\section*{Setting, conventions and the claim}

I take a plate of MgO cut with its edges along the cube axes and bend it on four rollers. Axis $x_1$ runs along the length, $x_2$ along the width and $x_3$ along the thickness $h$, with the origin on the mid-plane. Both large faces carry electrodes, and the electrodes are joined by a wire. What I want is the charge that bending drives through the wire.

The strain components $\varepsilon_{ij}$ are tensor components, and $\partial_i$ means $\partial/\partial x_i$. The curvature is measured by the strain gradient
\begin{equation}
G=\partial_3\varepsilon_{11},
\end{equation}
which is positive when the face at $x_3=+h/2$ is stretched. If $w$ is the deflection of the mid-plane towards $+x_3$, then $\varepsilon_{11}=-x_3w''$ and $G=-w''$.

For the flexoelectric law I need the terms that cubic symmetry allows in $P_3$. The mirror $x_1\to-x_1$ leaves $P_3$ unchanged, so each allowed gradient must carry the index 1 an even number of times. The mirror $x_2\to-x_2$ demands the same of the index 2. The fourfold axis along $x_3$ makes the directions 1 and 2 equivalent. At zero electric field this leaves
\begin{equation}
P_3=\mu_{11}\,\partial_3\varepsilon_{33}+\mu_{12}\,\partial_3(\varepsilon_{11}+\varepsilon_{22})+2\mu_{44}(\partial_1\varepsilon_{13}+\partial_2\varepsilon_{23}),
\end{equation}
and this equation defines my three coefficients. An isotropic solid obeys the same law in any orientation.

The claim is $P_3=\mu_{\rm eff}G$ with
\begin{equation}
\mu_{\rm beam}=\mu_{12}-\nu(\mu_{11}+\mu_{12}),\qquad \nu=\frac{c_{12}}{c_{11}+c_{12}},
\end{equation}
for a slender beam whose sides are free, and
\begin{equation}
\mu_{\rm plate}=\mu_{12}-\frac{c_{12}}{c_{11}}\,\mu_{11}
\end{equation}
for cylindrical bending, in which the lateral curvature is held at zero. Here $\nu$ is Poisson's ratio for a pull along a cube axis.

The second half of the claim concerns $G$ itself. The outer rollers are a distance $L$ apart, and each inner roller stands a distance $s$ inside its outer neighbour. If the centre moves by $z_0$ relative to the outer rollers, the curvature between the inner rollers is uniform and equals
\begin{equation}
G_0=\frac{24\,z_0}{3L^2-4s^2}.
\end{equation}
Three-point bending is the case $s=L/2$. There the central value is $12z_0/L^2$, and $G$ falls linearly to zero at the supports.

\section*{First derivation: solve for the strain, then contract}

\subsection*{Curvature from the deflection}

Let the inner rollers press towards $+x_3$ with a force $F/2$ each. By symmetry each outer roller answers with $F/2$. I count the distance $u$ from one outer roller towards the centre. The bending moment is $Fu/2$ for $u\le s$ and $Fs/2$ for $s\le u\le L/2$. With one bending stiffness along the whole length, curvature is proportional to moment, so
\begin{equation}
G(u)=G_0\,\frac{u}{s}\quad(u\le s),\qquad G(u)=G_0\quad(s\le u\le L/2).
\end{equation}

The slope vanishes at the centre by symmetry, and $w''=-G$. Integrating from $u$ to the centre gives $w'(u)=\int_u^{L/2}G\,dv$, that is
\begin{equation}
w'=G_0\left(\frac{L}{2}-u\right)\quad(u\ge s),\qquad
w'=G_0\left(\frac{L-s}{2}-\frac{u^2}{2s}\right)\quad(u\le s).
\end{equation}
The two forms agree at $u=s$, where both give $G_0(L/2-s)$. Since $w=0$ at the outer roller, a second integration yields
\begin{equation}
z_0=G_0\left[\frac{(L-s)s}{2}-\frac{s^2}{6}+\frac12\left(\frac L2-s\right)^2\right]
=G_0\,\frac{3L^2-4s^2}{24}.
\end{equation}
This is the stated relation. The stiffness has dropped out, so the same formula serves the beam and the plate.

\subsection*{The strain field between the inner rollers}

Between the inner rollers the moment is constant and the shear force is zero. I try the displacement field
\begin{equation}
u_1=Gx_1x_3,\qquad u_2=-rGx_2x_3,\qquad
u_3=\frac G2\left(-x_1^2+rx_2^2-tx_3^2\right),
\end{equation}
with two numbers $r$ and $t$ still free. Differentiation gives
\begin{equation}
\varepsilon_{11}=Gx_3,\qquad \varepsilon_{22}=-rGx_3,\qquad \varepsilon_{33}=-tGx_3,
\end{equation}
and all shear strains vanish. The term $rx_2^2$ in $u_3$ shows what $r$ means: it is the lateral curvature, opposite in sense to the main one, in units of $G$.

The stresses follow from Hooke's law for a cubic crystal. The one across the thickness is
\begin{equation}
\sigma_{33}=\left[c_{12}(1-r)-c_{11}t\right]Gx_3 .
\end{equation}
The large faces at $x_3=\pm h/2$ are free of traction, so the bracket must vanish:
\begin{equation}
t=\frac{c_{12}}{c_{11}}(1-r).
\end{equation}
Now $\sigma_{33}$ is zero throughout. The remaining stresses $\sigma_{11}$ and $\sigma_{22}$ depend on $x_3$ alone, hence the equilibrium equations hold at every point.

\subsection*{Contraction with the flexoelectric law}

The shear strains are zero, so $\mu_{44}$ does not enter. The other gradients are $G$, $-rG$ and $-tG$, and
\begin{equation}
P_3=\left[\mu_{12}(1-r)-\mu_{11}t\right]G
=(1-r)\left(\mu_{12}-\frac{c_{12}}{c_{11}}\mu_{11}\right)G .
\end{equation}

I still have to justify using the zero-field law. The polarisation just found is uniform across the thickness. Without free charge in the solid, the displacement $D_3=\kappa\epsilon_0E_3+P_3$ is uniform too, where $P_3$ is the flexoelectric part and $\kappa$ the relative permittivity. Then $E_3$ is uniform, and the wire makes its integral over the thickness zero. So $E_3=0$, and the charge per electrode area has the magnitude $|P_3|$.

The two limits differ in the condition on $r$.

\emph{Plate.} The lateral curvature is held at zero, so $r=0$ and the coefficient is $\mu_{\rm plate}$. The constraint has to supply a lateral moment. From Hooke's law with $r=0$, the stresses are
\begin{equation}
\sigma_{11}=\frac{c_{11}^2-c_{12}^2}{c_{11}}\,Gx_3,\qquad
\sigma_{22}=\frac{c_{12}(c_{11}-c_{12})}{c_{11}}\,Gx_3,
\end{equation}
and their ratio $\sigma_{22}/\sigma_{11}$ is $\nu$. The lateral moment per unit length is therefore $\nu$ times the main moment per unit width.

\emph{Beam.} The side faces are free, so $\sigma_{22}=0$, which reads $c_{12}(1-t)=c_{11}r$. Together with $c_{12}(1-r)=c_{11}t$ this gives $r=t=c_{12}/(c_{11}+c_{12})=\nu$. The coefficient becomes
\begin{equation}
\mu_{\rm beam}=(1-\nu)\,\mu_{\rm plate}=\mu_{12}-\nu(\mu_{11}+\mu_{12}),
\end{equation}
where the last step uses $(1-\nu)c_{12}/c_{11}=\nu$.

I note a consequence for planning a measurement. The two coefficients are proportional, with a factor fixed by the elastic constants. Bending the same cut first as a beam and then as a plate gives one combination of $\mu_{11}$ and $\mu_{12}$ twice.

\section*{Second derivation: virtual work and the blocked actuator}

This time I do not solve for the strain of the bent plate. I apply a voltage, hold the plate flat, and find the moment that the holding takes. A Maxwell relation then turns this moment into the charge produced by bending. The curvature comes from virtual work as well.

\subsection*{Curvature from a unit load}

I imagine a unit force at the centre, directed towards $+x_3$ and balanced by $1/2$ at each outer roller. Its bending moment at distance $u$ from the nearer outer roller is $m(u)=u/2$. I let this force system do work on the real deflection. The external work is $1\cdot z_0$, and the internal work is the integral of $mG$ over both halves:
\begin{equation}
z_0=2\int_0^{L/2}\frac u2\,G(u)\,du
=G_0\left[\frac{s^2}{3}+\frac{L^2}{8}-\frac{s^2}{2}\right]
=G_0\,\frac{3L^2-4s^2}{24}.
\end{equation}
No slope had to be matched at the inner rollers. The bending-moment diagram entered through the shape of $G(u)$, as before.

\subsection*{The enthalpy of a plate under voltage}

Let the field $E$ along $x_3$ be uniform. I write the electric enthalpy per mid-plane area for the strains
\begin{equation}
\varepsilon_{11}=Gx_3,\qquad \varepsilon_{22}=-px_3,\qquad \varepsilon_{33}=g(x_3),
\end{equation}
with no shear. The profile $g$ across the thickness is left open. With $J=h^3/12$ and $S=\int x_3\,g\,dx_3$, where integrals run over the thickness, I have
\begin{equation}
\begin{aligned}
H={}&\frac{c_{11}}2\left[J(G^2+p^2)+\int g^2dx_3\right]+c_{12}\left[(G-p)S-JGp\right]\\
&-\frac{\kappa\epsilon_0hE^2}{2}-E\left[\mu_{11}\Delta g+\mu_{12}h(G-p)\right],
\end{aligned}
\end{equation}
where $\Delta g=g(h/2)-g(-h/2)$. The derivative $-\partial H/\partial E$ is $h$ times the thickness average of $D_3$, which confirms that these are the coefficients defined at the start.

The moment per unit width that acts on the plate is
\begin{equation}
M=\frac{\partial H}{\partial G}=c_{11}JG-c_{12}Jp+c_{12}S-h\mu_{12}E .
\end{equation}

The free large faces let $g$ relax, so $H$ is stationary under changes of $g$. I need one such change, $\delta g=\beta x_3$ with small $\beta$. It alters $\Delta g$ by $\beta h$ and gives
\begin{equation}
c_{11}S+c_{12}J(G-p)-h\mu_{11}E=0 .
\end{equation}
This fixes $S$, and $S$ is what the moment contains. The detailed form of $g$ is not needed, provided that the admitted profiles include $x_3$ and possess a stationary point.

\subsection*{The blocked moment}

Now I hold the plate flat along its length, $G=0$.

\emph{Plate.} Here $p=0$ as well. Then $S=h\mu_{11}E/c_{11}$, and
\begin{equation}
M=-hE\left(\mu_{12}-\frac{c_{12}}{c_{11}}\mu_{11}\right)=-hE\,\mu_{\rm plate}.
\end{equation}

\emph{Beam.} The sides are free and $p$ relaxes too. At $G=0$ the condition $\partial H/\partial p=0$ is
\begin{equation}
c_{11}Jp-c_{12}S+h\mu_{12}E=0 .
\end{equation}
Inserting $S=(h\mu_{11}E+c_{12}Jp)/c_{11}$ and solving for $p$, I get
\begin{equation}
Jp=-\frac{c_{11}\,hE\,\mu_{\rm plate}}{(c_{11}-c_{12})(c_{11}+c_{12})}.
\end{equation}
The same condition also says that $c_{12}S-h\mu_{12}E=c_{11}Jp$, so the moment is $M=(c_{11}-c_{12})Jp$. Hence
\begin{equation}
M=-hE\,\frac{c_{11}}{c_{11}+c_{12}}\,\mu_{\rm plate}=-hE\,\mu_{\rm beam}.
\end{equation}

\subsection*{From moment to charge}

After the free strains have relaxed, $H$ is a function of $G$ and $E$ with
\begin{equation}
dH=M\,dG-h\bar D\,dE ,
\end{equation}
where $\bar D$ is the thickness average of $D_3$. Equality of the mixed second derivatives requires
\begin{equation}
\left(\frac{\partial\bar D}{\partial G}\right)_E=-\frac1h\left(\frac{\partial M}{\partial E}\right)_G=\mu_{\rm eff}.
\end{equation}
The relaxed $H$ is quadratic, so this derivative is a constant. At $E=0$ the displacement equals the polarisation, and $P_3=\mu_{\rm eff}G$ with the coefficients of the first derivation.

The route leaves a useful by-product. Writing $V=hE$, the blocked moment per unit width is $-\mu_{\rm eff}V$, whatever the thickness. For the plate with $G$ restored, the relaxed moment is
\begin{equation}
M=\frac{c_{11}^2-c_{12}^2}{c_{11}}\,JG-\mu_{\rm plate}V .
\end{equation}
A plate that is free of moment along its length, with lateral curvature still held at zero, therefore bends under voltage to
\begin{equation}
G_V=\frac{c_{11}\,\mu_{\rm plate}V}{(c_{11}^2-c_{12}^2)J}.
\end{equation}

\section*{What each route assumes}

Both routes share these premises: linear elasticity with small strain and small slope, cube axes along the plate edges (or an isotropic solid), a uniform insulating body without free charge, and the linear bulk flexoelectric law without a separate surface contribution. Both give the solid no elastic energy that depends on strain gradients. For the relation between $G_0$ and $z_0$ both neglect deflection by shear and take one bending stiffness along the length.

The first route assumes in addition:
\begin{itemize}
\item The strain is that of uniform bending, so I stay between the inner rollers and away from their contact zones.
\item The large faces carry no traction. For the beam the side faces carry none either, at every height $x_3$.
\item The electrodes are shorted. The field is then zero, and the stress is $c\,\varepsilon$ with no electrical part.
\end{itemize}

The second route assumes in addition:
\begin{itemize}
\item An enthalpy exists, so the direct and the converse effect share their coefficients. The first route never uses the converse effect.
\item The field stays uniform while the plate is blocked. The strain induced by the field is of first order in $\mu$, and its polarisation is of second order. I drop the field variation that this polarisation would cause.
\item The thickness profile belongs to a family that contains $x_3$ and has a stationary point. The traction is not set to zero point by point; its first moment across the thickness is balanced instead.
\end{itemize}

The routes thus rest on different experiments. One bends the plate at zero voltage and the other applies a voltage at zero curvature.

\section*{Numbers for the MgO plate}

The compiled elastic constants are $c_{11}=$ 306 GPa, $c_{12}=$ 95 GPa and $c_{44}=$ 157 GPa (listed by Råsander 2015, temperature not stated). An isotropic solid would have $2c_{44}=c_{11}-c_{12}$. Here $2c_{44}$ is 314 GPa and $c_{11}-c_{12}$ is 211 GPa, so the alignment with the cube axes is a real condition.

With these constants $\nu=$ 0.237 and $c_{12}/c_{11}=$ 0.310. The ratio $\mu_{\rm plate}/\mu_{\rm beam}=1+c_{12}/c_{11}$ is 1.31. It needs no flexoelectric data. If I used the beam formula for a plate held cylindrical, I would overstate the bracketed combination $\mu_{12}-(c_{12}/c_{11})\mu_{11}$ by this factor. Both coefficients vanish if $\mu_{12}/\mu_{11}$ equals 0.310.

For the charge I need the flexoelectric coefficients, and I model them as $\mu_{ij}=(\kappa-1)\epsilon_0f_{ij}$. The permittivity is the compiled room-temperature static value $\kappa=$ 9.8 (listed by Hong 2013). The voltages $f_{11}=$ 2 V and $f_{12}=$ 3 V are assumed, so what follows describes a model plate. They give $\mu_{\rm plate}=$ 1.85 × 10⁻¹⁰ C/m and $\mu_{\rm beam}=$ 1.41 × 10⁻¹⁰ C/m.

I choose $L=$ 40 mm, $s=$ 10 mm, $h=$ 0.5 mm and $z_0=$ 0.05 mm. The curvature between the inner rollers is $G_0=$ 0.273 m$^{-1}$, and the strain at the faces, $G_0h/2$, is 6.82 × 10⁻⁵. In cylindrical bending the polarisation is 5.06 × 10⁻¹¹ C/m$^2$. A square electrode with edges of 15 mm, centred between the inner rollers, collects 1.14 × 10⁻¹⁴ C.

If the electrode covered the whole span $L$ instead, I would average $G(u)$ over it. Applying the law of uniform bending section by section, I find
\begin{equation}
\frac{\bar G}{G_0}=\frac1L\left[(L-2s)+2\int_0^s\frac us\,du\right]=1-\frac sL ,
\end{equation}
which is 0.750 here and $1/2$ in three-point bending. For the centred electrode between the inner rollers the average is $G_0$ itself.

Four-point bending with $s=$ 10 mm keeps $G$ uniform over the centred electrode, whereas three-point bending gives a higher peak of 0.375 m$^{-1}$ but lets $G$ vary across the same electrode. The plot shows $G(u)$ from an outer roller to the centre for both, with $L=$ 40 mm and $z_0=$ 0.05 mm held fixed; the other half of the span is its mirror image.

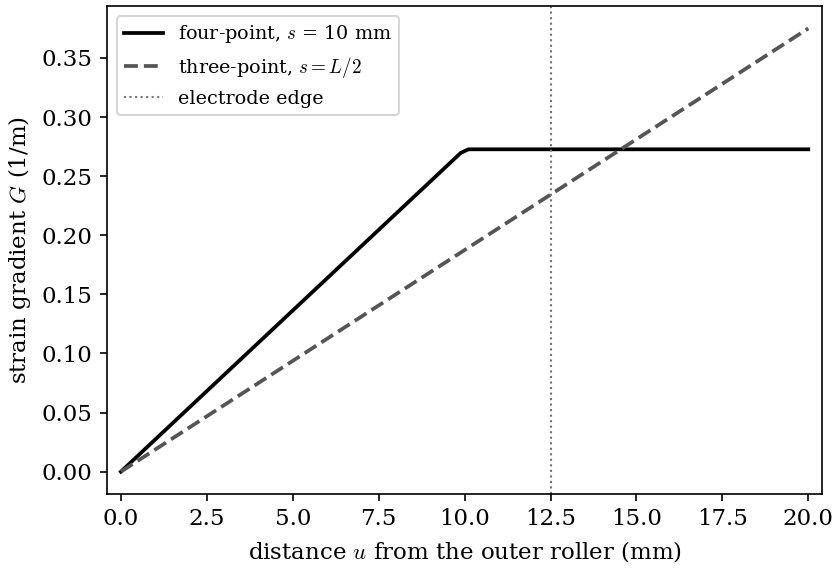

Run backwards as an actuator with $V=$ 100 V, the model plate needs a holding moment per unit width of magnitude 1.85 × 10⁻⁸ N. Released along its length, it bends to $G_V=$ 6.44 × 10⁻⁹ m$^{-1}$.